## Voltage-time dilemma for linear ionic drift

A memory cell that stores its state in the position of mobile ions has two characteristic times. The write time $t_{\mathrm w}$ is the time in which an applied voltage carries an ion across the switching layer. The retention time $t_{\mathrm r}$ is the time in which thermal motion carries it back when no voltage is applied. If the drift is linear in the field and the temperature is the same in both cases, then

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}=\frac{qV}{2k_{\mathrm B}T},
$$

where $q$ is the ionic charge, $V$ the write voltage and $T$ the temperature. Neither the thickness of the layer nor the mobility of the ion appears. The derivation below obtains this ratio, examines the definition of the two times, and then finds how far the voltage can be raised before the premise of linear drift fails.

### Premises and conventions

The switching layer occupies $0<x<L$ between two plane electrodes. The following premises are used.

1. **One dilute species.** The mobile ions carry the charge $q=ze>0$, with $e$ the elementary charge and $z$ the charge number. They do not interact with one another, and the layer is homogeneous. Motion along $x$ is treated.
2. **Uniform field.** During writing the voltage $V>0$ drops linearly over the layer, with the electrode at $x=0$ positive. The field is $E=V/L$ and points towards $+x$. The charge of the mobile ions does not alter it.
3. **No field during retention.** After writing, the field in the layer is zero.
4. **Linear transport.** The ion flux is
$$
J=\mu E\,n-D\,\frac{\partial n}{\partial x}, \tag{1}
$$
where $n$ is the concentration. The mobility $\mu$ and the diffusion coefficient $D$ do not depend on $E$ or $n$.
5. **Constant temperature.** The layer has the same uniform temperature $T$ during writing and retention.

The state is written when an ion that starts at $x=0$ has reached $x=L$. It is lost when an ion that starts at $x=L$ has returned to $x=0$. Exponentials are written as $\exp$, so that $e$ denotes the charge throughout.

### Step 1: the Einstein relation

The two coefficients in Eq. (1) are not independent. To connect them, let both electrodes block the ions and let a constant field $E$ act until equilibrium is reached. The potential energy of an ion is then $-qEx$, up to a constant. For dilute, non-interacting ions the equilibrium concentration follows the Boltzmann distribution,

$$
n(x)=n_0\exp\!\left(\frac{qEx}{k_{\mathrm B}T}\right),
\qquad
\frac{dn}{dx}=\frac{qE}{k_{\mathrm B}T}\,n .
$$

In equilibrium the flux vanishes at each point. Inserting the gradient into Eq. (1) gives

$$
0=\left(\mu-\frac{qD}{k_{\mathrm B}T}\right)E\,n .
$$

Since $E$ and $n$ are nonzero, the bracket must vanish:

$$
\mu=\frac{qD}{k_{\mathrm B}T}. \tag{2}
$$

By premise 4 the same coefficients apply when a current of ions flows, so Eq. (2) also holds during writing.

### Step 2: the write time

The drift term in Eq. (1) corresponds to the velocity

$$
v=\mu E=\frac{\mu V}{L}. \tag{3}
$$

This velocity is the same at each position because the field is uniform. The drift time across the layer is therefore

$$
t_{\mathrm w}=\int_0^L\frac{dx}{v}=\frac{L^2}{\mu V}. \tag{4}
$$

One factor of $L$ comes from the distance. The other comes from the field, which at fixed voltage falls as $1/L$.

### Step 3: the retention time

Without a field, the probability density $p(x,t)$ of a single ion obeys the diffusion equation that follows from Eq. (1) and conservation of ions:

$$
\frac{\partial p}{\partial t}=D\,\frac{\partial^2p}{\partial x^2}.
$$

Consider first an unbounded medium, and measure the displacement $\Delta x$ from the starting point. Multiplying by $(\Delta x)^2$ and integrating by parts twice gives

$$
\frac{d}{dt}\langle(\Delta x)^2\rangle
=D\int_{-\infty}^{\infty}(\Delta x)^2\,\frac{\partial^2p}{\partial x^2}\,dx
=2D\int_{-\infty}^{\infty}p\,dx=2D .
$$

The boundary terms vanish because $p$ and its derivative decay faster than any power of the distance. The last integral is 1 by normalisation. Hence $\langle(\Delta x)^2\rangle=2Dt$, and the root-mean-square displacement equals $L$ at

$$
t_{\mathrm r}=\frac{L^2}{2D}. \tag{5}
$$

### Step 4: the ratio

Dividing Eq. (5) by Eq. (4) cancels $L^2$:

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}
=\frac{L^2}{2D}\,\frac{\mu V}{L^2}
=\frac{\mu V}{2D}.
$$

The Einstein relation (2) replaces $\mu/D$ by $q/(k_{\mathrm B}T)$. With the abbreviation

$$
u=\frac{qV}{k_{\mathrm B}T} \tag{6}
$$

the result is

$$
\boxed{\;\frac{t_{\mathrm r}}{t_{\mathrm w}}=\frac{qV}{2k_{\mathrm B}T}=\frac u2\;} \tag{7}
$$

The energy $qV$ is the work that the field does on an ion crossing the layer. The ratio of the two times is half this work in units of the thermal energy.

At fixed $q$, $V$ and $T$, a change of material that multiplies $D$ by some factor multiplies $\mu$ by the same factor. Both times are then divided by it. A change of thickness multiplies both times by the same factor as well. Neither change can lengthen retention without lengthening the write time in the same proportion. This is the voltage-time dilemma.

### Step 5: the same ratio from mean arrival times

Equation (4) ignores diffusion during writing, and Eq. (5) uses a root-mean-square displacement in an unbounded medium. Both times can instead be defined in one way, as the mean time to the first arrival at the opposite electrode. The starting electrode is taken to reflect the ions.

Let $\tau(x)$ be the mean time to reach $L$ for an ion now at $x$. In a short time $\delta t$ the ion moves by $\delta x$, with $\langle\delta x\rangle=v\,\delta t$ and $\langle(\delta x)^2\rangle=2D\,\delta t$ to first order in $\delta t$. The mean time from $x$ equals $\delta t$ plus the mean time from the new position:

$$
\tau(x)=\delta t+\langle\tau(x+\delta x)\rangle
=\delta t+\tau(x)+v\,\tau'(x)\,\delta t+D\,\tau''(x)\,\delta t+\dots
$$

The terms of first order in $\delta t$ give

$$
D\tau''+v\tau'=-1. \tag{8}
$$

An ion at $L$ has arrived, so $\tau(L)=0$. At the reflecting electrode the mean displacement in $\delta t$ is positive and proportional to $\sqrt{\delta t}$ to leading order. It would contribute a term $\tau'(0)\sqrt{\delta t}$ that no other term could balance, so $\tau'(0)=0$.

Equation (8) is of first order in $\tau'$. With the condition at $x=0$ its solution is

$$
\tau'(x)=-\frac1v\left[1-\exp\!\left(-\frac{vx}{D}\right)\right].
$$

Integration from $x$ to $L$ with $\tau(L)=0$ gives

$$
\tau(x)=\frac{L-x}{v}-\frac{D}{v^2}\left[\exp\!\left(-\frac{vx}{D}\right)-\exp\!\left(-\frac{vL}{D}\right)\right]. \tag{9}
$$

By Eqs. (2) and (3), $vL/D=\mu V/D=u$. The mean write time, for the start at $x=0$, is therefore

$$
\tau_{\mathrm w}=\frac{L^2}{D}\,\frac{u-1+\exp(-u)}{u^2}. \tag{10}
$$

The retention problem has the start at $x=L$, the arrival at $x=0$ and no field. The reflection $x\to L-x$ turns it into the problem just solved with $u\to0$. Since $\exp(-u)=1-u+u^2/2-\dots$, the fraction in Eq. (10) tends to $1/2$, and

$$
\tau_{\mathrm r}=\frac{L^2}{2D}. \tag{11}
$$

This coincides with Eq. (5). The retention time thus has a second meaning: it is the mean return time of an ion that starts at a reflecting electrode.

The ratio of the mean arrival times is

$$
\frac{\tau_{\mathrm r}}{\tau_{\mathrm w}}=\frac{u^2}{2\,[u-1+\exp(-u)]}. \tag{12}
$$

It again depends on $u$ alone. Its difference from Eq. (7) is

$$
\Delta(u)=\frac{\tau_{\mathrm r}}{\tau_{\mathrm w}}-\frac u2
=\frac{u\,[1-\exp(-u)]}{2\,[u-1+\exp(-u)]}. \tag{13}
$$

This difference can be bounded for all $u>0$.

- **Lower bound.** The denominator is positive, so $\Delta>1/2$ is equivalent to $u[1-\exp(-u)]>u-1+\exp(-u)$. Rearranged, this reads $\exp(u)>1+u$, which holds for $u>0$.
- **Upper bound.** The condition $\Delta<1$ is equivalent to $g(u)>0$ with $g(u)=u-2+(u+2)\exp(-u)$. Here $g(0)=0$ and $g'(u)=1-(1+u)\exp(-u)$. The derivative is positive for $u>0$, again because $\exp(u)>1+u$. Hence $g(u)>0$.

Together,

$$
\frac u2+\frac12<\frac{\tau_{\mathrm r}}{\tau_{\mathrm w}}<\frac u2+1 . \tag{14}
$$

Including diffusion during writing raises the ratio by less than 1, whatever the voltage. The relative change is less than $2/u$, so Eq. (7) is the leading term for $qV\gg k_{\mathrm B}T$.

### Step 6: how far linearity allows the voltage to rise

Equation (7) grows with $V$, which suggests a larger voltage as a way out. A hopping model shows where premise 4 stops this. Let the ion jump between equivalent sites a distance $a$ apart, over barriers halfway between them. Without a field the jump rate in each direction is $\Gamma_0$. A field $E$ lowers the barrier by $qEa/2$ for jumps along the field and raises it by the same amount for jumps against it. With thermally activated rates and an unchanged prefactor,

$$
\Gamma_\pm=\Gamma_0\exp(\pm s),\qquad
s=\frac{qEa}{2k_{\mathrm B}T}=\frac{qVa}{2k_{\mathrm B}TL}. \tag{15}
$$

The drift velocity is the jump distance times the difference of the rates,

$$
v=a(\Gamma_+-\Gamma_-)=2a\Gamma_0\sinh s. \tag{16}
$$

At zero field the ion makes independent jumps of $\pm a$ at the total rate $2\Gamma_0$. Hence $\langle(\Delta x)^2\rangle=2\Gamma_0a^2t$, and comparison with $2Dt$ gives $D=a^2\Gamma_0$. The low-field mobility is

$$
\mu=\lim_{E\to0}\frac vE=\frac{qa^2\Gamma_0}{k_{\mathrm B}T}=\frac{qD}{k_{\mathrm B}T},
$$

in agreement with Eq. (2). The barrier height and the prefactor enter both $\mu$ and $D$ through the same $\Gamma_0$, which is why they cancel in the ratio.

With the drift time $L/v$ and the retention time $L^2/(2D)$, Eq. (16) gives

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}=\frac{Lv}{2D}=\frac La\,\sinh s. \tag{17}
$$

For $s\ll1$, $\sinh s$ reduces to $s$, and Eq. (17) becomes

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}=\frac La\,s=\frac{qV}{2k_{\mathrm B}T},
$$

which is Eq. (7). The factor by which the hopping velocity exceeds the linear one is $\sinh s/s$. Its power series $1+s^2/6+\dots$ has positive coefficients, so it increases with $s$. At $s=1$ it equals 1.18. If $s<1$ is taken as the convention for the linear regime, Eq. (7) implies

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}<\frac La\qquad\text{(linear regime)}. \tag{18}
$$

The ratio stays below the number of jump distances across the layer. The voltage cannot lift it further without leaving linear drift. Equation (18) does not contradict the independence of thickness: at fixed voltage $L$ cancels, whereas the largest voltage compatible with $s<1$ is proportional to $L$.

### Step 7: the role of constant temperature

Premise 5 enters when $D$ is cancelled. If writing took place at the temperature $T_{\mathrm w}$ and retention at $T_{\mathrm r}$, Eqs. (2), (4) and (5) would give

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}
=\frac{L^2}{2D(T_{\mathrm r})}\,\frac{qV\,D(T_{\mathrm w})}{k_{\mathrm B}T_{\mathrm w}L^2}
=\frac{qV}{2k_{\mathrm B}T_{\mathrm w}}\,\frac{D(T_{\mathrm w})}{D(T_{\mathrm r})}. \tag{19}
$$

The thickness still cancels, but the diffusion coefficients do not. For $T_{\mathrm w}=T_{\mathrm r}$ their quotient is 1 and Eq. (7) returns. The dilemma in the form of Eq. (7) therefore rests on both linear drift and equal temperatures.

### Numerical illustration: a model WO₃ cell

Consider a model WO₃ cell written at 1.5 V and held at 300 K during writing and retention. The mobile ion has an assumed charge number $z=$ 2. The layer has an assumed thickness of 100 nm, and the jump distance is assumed to be 0.4 nm. The cell is required to be written in 100 ns. The results are those of the model.

**Ratio.** Equation (6) gives $u=$ 116, and Eq. (7) gives

$$
\frac{t_{\mathrm r}}{t_{\mathrm w}}=58.0.
$$

The mean arrival times of Eq. (12) give 58.5, within the bounds of Eq. (14).

**Check of linearity.** Equation (15) gives $s=$ 0.232, which satisfies $s<1$. The hopping velocity exceeds the linear one by 0.90 percent. The bound of Eq. (18) is $L/a=$ 250.

The plot below shows the ratio $t_{\mathrm r}/t_{\mathrm w}$ against the write voltage for linear drift, Eq. (7), and for the hopping model, Eq. (17), with $T=$ 300 K, $z=$ 2, $L=$ 100 nm and $a=$ 0.4 nm held fixed. The two curves nearly coincide at low voltage. The linear one reaches $L/a$ at $s=1$, which corresponds to 6.46 V, and beyond this voltage the hopping curve rises steeply above it.

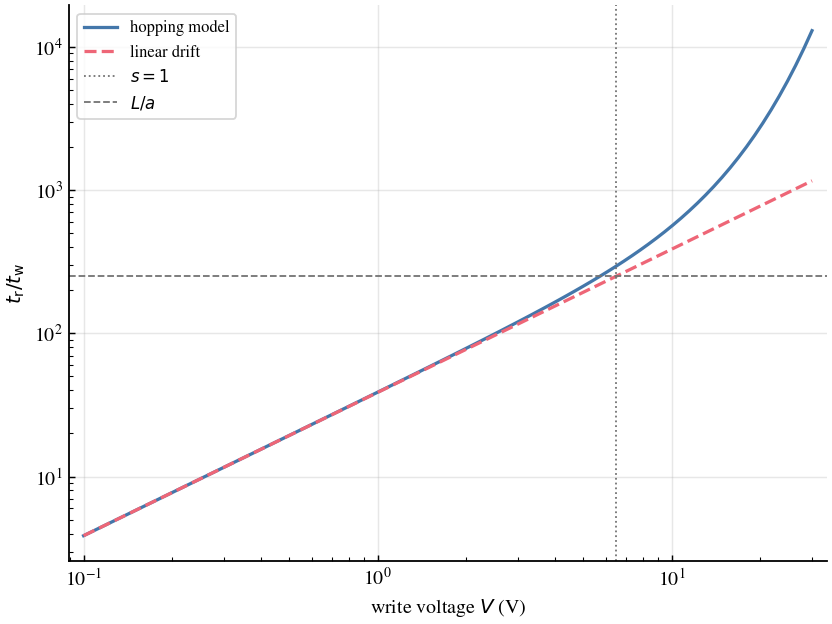

**Retention.** The required write time fixes the mobility through Eq. (4), $\mu=L^2/(Vt_{\mathrm w})=$ 6.67 × 10⁻⁴ cm²/(V s). The Einstein relation then gives $D=$ 8.62 × 10⁻⁶ cm²/s, and Eq. (5) gives a retention time of 5.80 µs. A different assumed thickness would change $\mu$ and $D$, but not this retention time.

**The reverse demand.** Suppose that the state must instead last 10 years of 365.25 days each at the same voltage and temperature. Equation (7) then sets the write time to 62.9 days. To combine this retention with writing in 100 ns, the ratio would have to be 3.16 × 10¹⁵. By Eq. (18), linear drift would then require a layer thicker than 1.26 × 10⁶ m.

**Voltage range.** Solving Eq. (7) for the voltage gives $V=(2k_{\mathrm B}T/q)(t_{\mathrm r}/t_{\mathrm w})$. At 300 K, ratios from 10 to 100 correspond to voltages from 0.517 V to 5.17 V for $z=1$, and from 0.259 V to 2.59 V for the ion of the model cell. Within the stated premises, the model cell written at 1.5 V retains its state for 58.0 times its write time.